\section*{Margin comments on the supersaturation that grows a stacking fault: is the line energy constant?}

\paragraph{The result, and the symbols.}
A circular extrinsic fault of radius $R$ lies on a $\{111\}$ plane of a diamond-cubic crystal with cubic lattice parameter $a$. Let $F$ be the fault energy per area, $\lambda$ the energy per length of the bounding dislocation, and $T$ the absolute temperature. If $\lambda$ is constant, the loop grows by absorbing self-interstitials when
\begin{equation}
kT\ln\frac{C_I}{C_I^*}>s\left(F+\frac{\lambda}{R}\right),\qquad s=\frac{\sqrt3\,a^2}{8}.
\label{eq:simple}
\end{equation}
Here $C_I$ is the self-interstitial concentration and $C_I^*$ its equilibrium value in the stress-free, fault-free crystal. The interstitials are dilute and non-interacting, the loop exchanges atoms through them alone, and no external stress acts. Both $F$ and $\lambda$ are free energies at temperature $T$. The comments below examine the word ``constant'' attached to $\lambda$.

\paragraph{Margin: ``$\sqrt3\,a^2/8$''.}
An extrinsic fault contains one extra $\{111\}$ double layer. The primitive cell of a $\{111\}$ plane has area $\sqrt3\,a^2/4$, and the double layer puts two atoms in it. Each inserted atom therefore enlarges the fault by $s$, and a loop of radius $R$ holds
\begin{equation}
n=\frac{\pi R^2}{s}
\end{equation}
extra atoms. The layer opens the crystal by $b=a/\sqrt3$, the length of the Burgers vector $\frac{a}{3}\langle111\rangle$. As a check, $sb=a^3/8$ is the volume per atom of a cell with eight atoms.

\paragraph{Margin: ``grows''.}
Taking one interstitial from the solution lowers the free energy of the solution by $kT\ln(C_I/C_I^*)$. Placing it in the loop raises the loop energy $E$ by $dE/dn$. Growth lowers the total free energy when
\begin{equation}
kT\ln\frac{C_I}{C_I^*}>\frac{dE}{dn}=\frac{s}{2\pi R}\frac{dE}{dR},\qquad E=\pi R^2F+2\pi R\lambda .
\label{eq:marginal}
\end{equation}

\paragraph{Margin: where the assumption enters.}
It enters when $E$ is differentiated. With $\lambda$ free to depend on $R$,
\begin{equation}
\frac{dE}{dn}=s\left(F+\frac{\lambda}{R}+\frac{d\lambda}{dR}\right).
\label{eq:general}
\end{equation}
The second term pays for the new length of line, $2\pi\,dR$. The third pays for the rise in energy of the line already present, $2\pi R\,d\lambda$. Condition~\eqref{eq:simple} drops the third term. Inserting the right value of $\lambda$ at the radius in question does not restore it, because a value carries no information about a slope.

\section*{The slope of the line energy}

\paragraph{Margin: the elastic model.}
The slope follows from the strain energy of the loop. Take an infinite, isotropic, linear elastic crystal with shear modulus $\mu$ and Poisson ratio $\nu$. Let the fault plane be $z=0$, and let the normal displacement jump there by $\delta(x,y)$.

First consider one harmonic, $\delta=2u_0\cos qx$ with $q>0$. By symmetry the upper half moves up by $u_0\cos qx$ at the plane and carries no shear traction there. For $z>0$ the displacements are
\begin{align}
u_z&=u_0\left[1+\frac{qz}{2(1-\nu)}\right]e^{-qz}\cos qx,\\
u_x&=u_0\,\frac{qz-1+2\nu}{2(1-\nu)}\,e^{-qz}\sin qx .
\end{align}
They satisfy the equations of equilibrium, and Hooke's law gives the normal stress at the plane, positive in tension:
\begin{equation}
\sigma_{zz}(z=0)=-\frac{\mu q}{1-\nu}\,u_0\cos qx=-\frac{\mu q}{2(1-\nu)}\,\delta .
\end{equation}
The stress opposes the insertion. The stored energy is half the work against it, $W=-\frac12\int\sigma_{zz}\delta\,dx\,dy$. With the transform $\hat\delta(\mathbf q)=\int\delta\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r$, Parseval's theorem turns this into
\begin{equation}
W=\frac{\mu}{4(1-\nu)}\int\frac{d^2q}{(2\pi)^2}\,q\,|\hat\delta(\mathbf q)|^2 .
\end{equation}

\paragraph{Margin: what the core convention is.}
A jump that falls from $b$ to zero at a sharp edge has infinite elastic energy. The edge is therefore smeared over a core length $w$ by a factor $e^{-qw/2}$ in the transform of the disc:
\begin{equation}
\hat\delta=\frac{2\pi Rb}{q}J_1(qR)\,e^{-qw/2}.
\end{equation}
The factor equals one at $q=0$, so the inserted volume, and with it $n$, is unchanged. The fault area in $E$ remains $\pi R^2$. Writing $\varepsilon=w/R$ and integrating over directions of $\mathbf q$ gives
\begin{equation}
W=\frac{\pi\mu b^2R}{2(1-\nu)}\int_0^\infty J_1^2(t)\,e^{-\varepsilon t}\,dt .
\end{equation}

\paragraph{Margin: from the Bessel integral to an angle.}
The addition theorem for $J_0$ gives
\begin{equation}
J_1^2(t)=\frac1\pi\int_0^\pi J_0\!\left(2t\sin\frac{\varphi}{2}\right)\cos\varphi\,d\varphi .
\end{equation}
The Laplace transform of $J_0(ct)$ is $1/\sqrt{\varepsilon^2+c^2}$. Dividing $W$ by the circumference then yields
\begin{equation}
\lambda(R)=A\,g(\varepsilon),\qquad A=\frac{\mu b^2}{4\pi(1-\nu)},\qquad
g(\varepsilon)=\int_0^\pi\frac{\cos\varphi\,d\varphi}{\sqrt{\varepsilon^2+4\sin^2(\varphi/2)}} .
\label{eq:g}
\end{equation}

\paragraph{Margin: the logarithm.}
For small $\varepsilon$, put $\theta=\varphi/2$ and $\cos\varphi=1-2\sin^2\theta$. The part with $2\sin^2\theta$ tends to $-2\int_0^{\pi/2}\sin\theta\,d\theta=-2$. In the remaining part, split $1=\cos\theta+(1-\cos\theta)$:
\begin{equation}
\int_0^{\pi/2}\frac{\cos\theta\,d\theta}{\sqrt{\sin^2\theta+\varepsilon^2/4}}=\operatorname{arsinh}\frac2\varepsilon\to\ln\frac4\varepsilon,
\qquad
\int_0^{\pi/2}\frac{1-\cos\theta}{\sin\theta}\,d\theta=\ln2 .
\end{equation}
Together they give, to leading order for $w\ll R$,
\begin{equation}
\lambda(R)=A\left(\ln\frac{8R}{w}-2\right).
\label{eq:log}
\end{equation}

\paragraph{Margin: may the limit be differentiated?}
A small remainder can have a large slope, so the derivative is taken before the limit. From~\eqref{eq:g},
\begin{equation}
R\frac{d\lambda}{dR}=-A\varepsilon g'(\varepsilon)
=A\int_0^\pi\frac{\varepsilon^2\cos\varphi\,d\varphi}{\left[\varepsilon^2+4\sin^2(\varphi/2)\right]^{3/2}} .
\label{eq:slope}
\end{equation}
Set $\varphi=\varepsilon t$. Since $\sin(\varphi/2)\ge\varphi/\pi$ on the interval, the integrand is bounded by the integrable function $(1+4t^2/\pi^2)^{-3/2}$. The limit may therefore be taken under the integral:
\begin{equation}
R\frac{d\lambda}{dR}\to A\int_0^\infty\frac{dt}{(1+t^2)^{3/2}}=A .
\end{equation}

\section*{The corrected condition}

\paragraph{Margin: the missing term.}
With $d\lambda/dR=A/R$, equation~\eqref{eq:general} turns the growth condition into
\begin{equation}
kT\ln\frac{C_I}{C_I^*}>s\left(F+\frac{\lambda(R)+A}{R}\right)
=s\left[F+\frac AR\left(\ln\frac{8R}{w}-1\right)\right].
\label{eq:corrected}
\end{equation}
Relative to~\eqref{eq:simple} with $\lambda=\lambda(R)$, the threshold in $\ln(C_I/C_I^*)$ rises by
\begin{equation}
\Delta=\frac{sA}{RkT}.
\label{eq:delta}
\end{equation}
Neither $F$ nor $w$ appears in $\Delta$. A core energy per length that does not depend on $R$ adds to $\lambda$ and leaves $\Delta$ unchanged as well.

\paragraph{Margin: does growth, once started, continue?}
Differentiating the right side of~\eqref{eq:corrected} with respect to $R$ gives $-s\lambda(R)/R^2$. This is negative while $\lambda(R)>0$. At fixed supersaturation, a loop that meets the condition therefore continues to meet it as it expands.

\paragraph{Margin: ``constant'' at which radius?}
Suppose the constant was taken from a loop of another radius $R_1$. Since $\lambda(R)=\lambda(R_1)+A\ln(R/R_1)$, the correction to the threshold becomes
\begin{equation}
\Delta_1=\frac{sA}{RkT}\left(1+\ln\frac{R}{R_1}\right).
\label{eq:ref}
\end{equation}
It vanishes for $R_1=eR$ and is negative for larger $R_1$. A line energy borrowed from a sufficiently large loop thus overstates the threshold of a small one, whereas the loop's own line energy, used as a constant, understates it.

\section*{An embryonic loop of radius 10 nm at 1273 K}

\paragraph{Margin: the inputs.}
The numbers describe a model diamond-cubic crystal. Its assumed parameters are $a=$ 0.54 nm, $\mu=$ 60 GPa, $\nu=$ 0.2, $F=$ 0.07 J/m$^2$ and $w=$ 0.3 nm. They give $s=$ 0.0631 nm$^2$, $A=$ 3.62 eV/nm and $\lambda(R)=$ 13.0 eV/nm, with $kT=$ 110 meV.

\paragraph{Margin: the size of the correction.}
Equation~\eqref{eq:delta} gives $\Delta=$ 0.208, which is 20.9 per cent of the uncorrected threshold in $\ln(C_I/C_I^*)$. The required concentration ratio is multiplied by $e^\Delta=$ 1.23. For comparison, the table includes a constant taken from a loop with an assumed reference radius $R_1=$ 100 nm.

\begin{center}
\begin{tabular}{lcc}
\hline
Treatment of the line energy & $\ln(C_I/C_I^*)$ & $C_I/C_I^*$\\
\hline
constant, equal to $\lambda(R)$ & 0.999 & 2.71\\
constant, equal to $\lambda(R_1)$ & 1.48 & 4.39\\
varying with $R$, equation~\eqref{eq:corrected} & 1.21 & 3.34\\
\hline
\end{tabular}
\end{center}

The second row lies above the third because $R_1$ exceeds $eR$, as equation~\eqref{eq:ref} requires.

\paragraph{Margin: the same correction read as a radius.}
Hold the supersaturation at the value in the first row. Condition~\eqref{eq:simple} calls the loop marginal, but by~\eqref{eq:corrected} it shrinks. The radius $yR$ that is truly marginal at this supersaturation satisfies
\begin{equation}
\frac{\ln(8R/w)-1+\ln y}{y}=\ln\frac{8R}{w}-2 .
\end{equation}
The root is $y=$ 1.37, so the marginal radius is 13.7 nm. The fault energy and the elastic prefactor cancel from this equation, while the core length remains.

The threshold for a line energy that varies with $R$ lies between the two thresholds for a constant one at every radius shown. All three are plotted against the loop radius $R$ at 1273 K, with $w=$ 0.3 nm, $R_1=$ 100 nm and the other model parameters as above. The horizontal line marks the supersaturation held here: it meets the curve for constant $\lambda(R)$ at 10 nm and the curve for varying line energy at 13.7 nm.

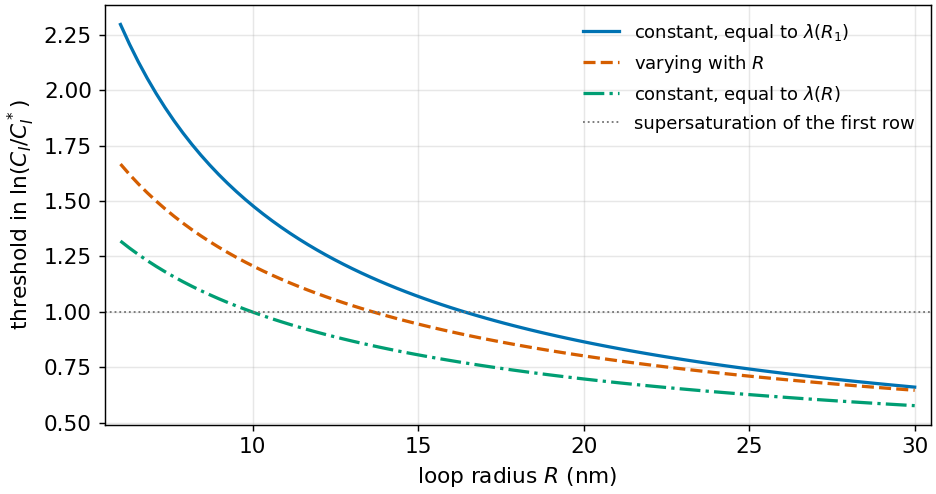

\paragraph{Margin: is the core small enough for the limit?}
Here $w/R=$ 0.0300. Numerical integration of~\eqref{eq:slope} at this value gives $R\,d\lambda/dR=$ 0.9984 $A$, against $A$ in the limit. Within the elastic model, the finite core thus changes the correction by 0.16 per cent of itself.